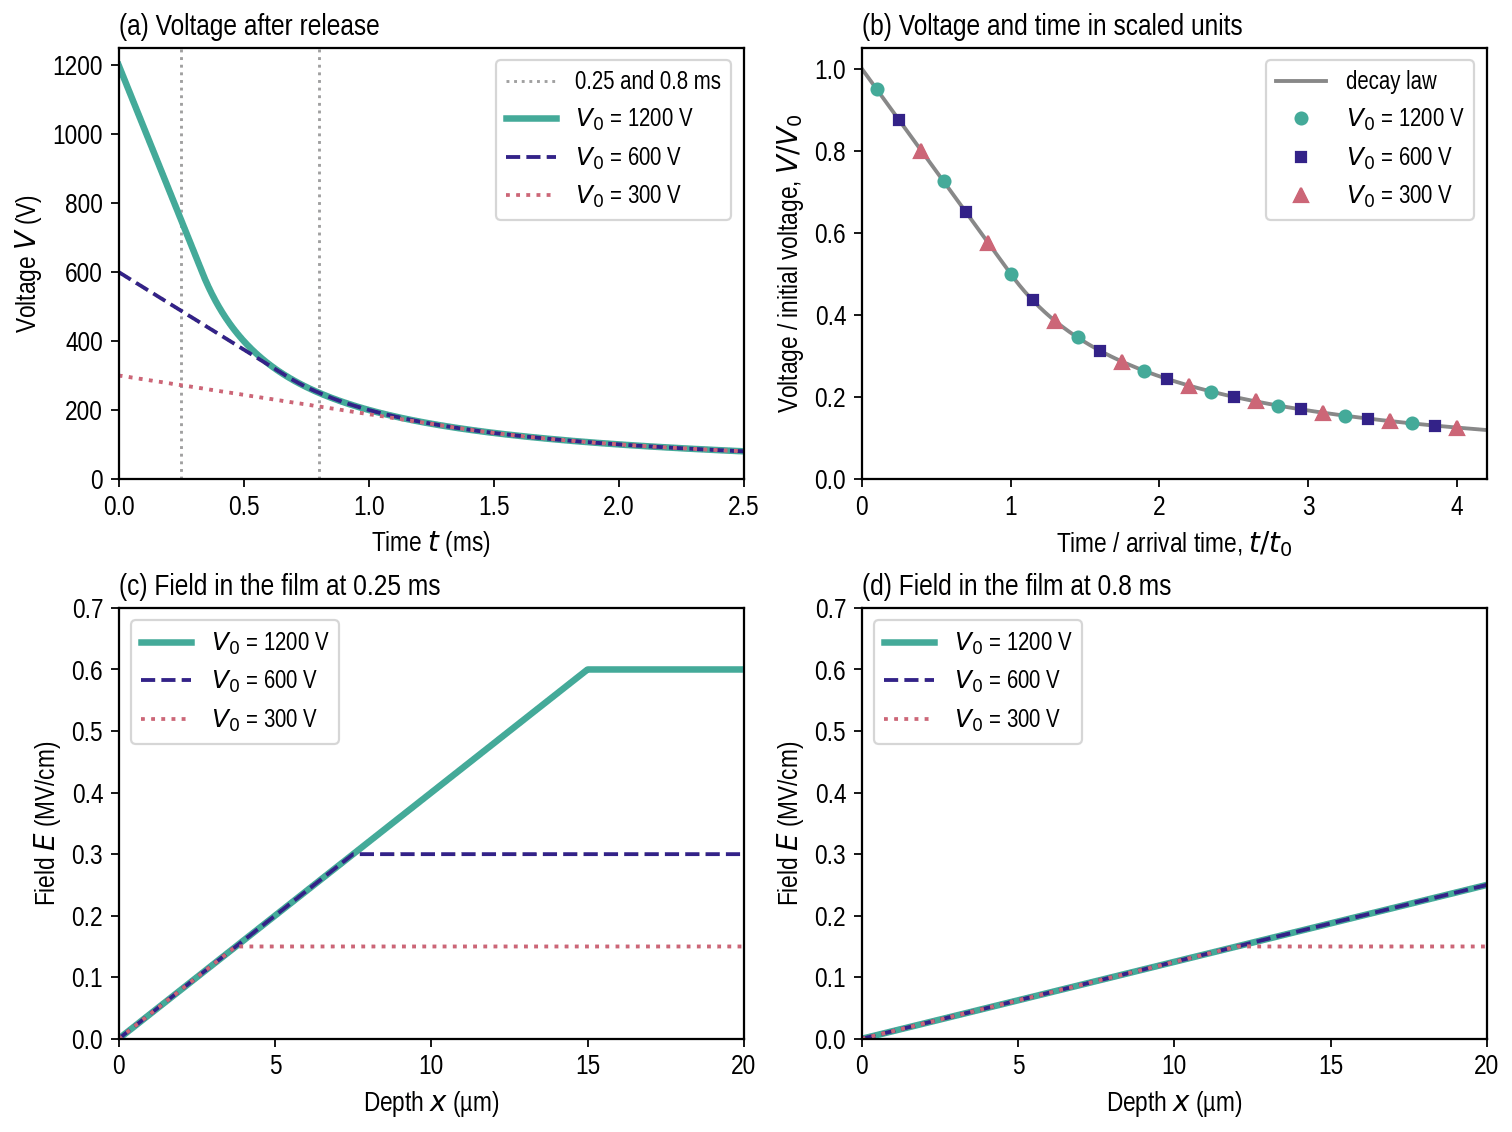

**Figure 1.** Calculated discharge of a 20 µm film charged to three initial voltages $V_0$. At $t=0$ all the surface charge is released into the film and drifts towards a grounded electrode at depth $x=20$ µm. The model assumes constant mobility ($10^{-5}$ cm²/(V s)), no traps and no diffusion. (a) Voltage; vertical lines mark the times of (c) and (d). (b) The same decays, with time divided by $t_0$, the arrival time of the first carriers at the electrode. (c, d) Field inside the film.

The film loses all memory of its initial voltage: the three curves in Fig. 1a merge and stay together. The fields in Fig. 1c show where that memory is held. All three profiles climb the same ramp and differ only in where they leave it for a plateau. The plateau is the region that no carrier has yet reached, where the initial field survives. The ramp is shared because the field on a carrier depends only on the charge between it and the free surface. Carriers farther forward feel a stronger field and move faster, so none is overtaken and each keeps its field and speed. A higher $V_0$ merely adds faster carriers at the front, and these are the first to leave.

By 0.8 ms (Fig. 1d) only the 300 V film still has a plateau. Voltage is the area under a field profile, so the triangle between the dotted line and the continuing ramp is the voltage difference that remains. Half its base times its height gives 40 V, the gap between the curves at the second vertical line in Fig. 1a. The knee of the dotted profile marks the front, which moves at constant speed. Its depth divided by 0.8 ms gives that speed, and hence an arrival at the electrode after about 1.3 ms, just when the dotted curve in Fig. 1a joins the others. The merging requires that the charge can leave: deep traps would hold some of it back, and the voltage would level off instead.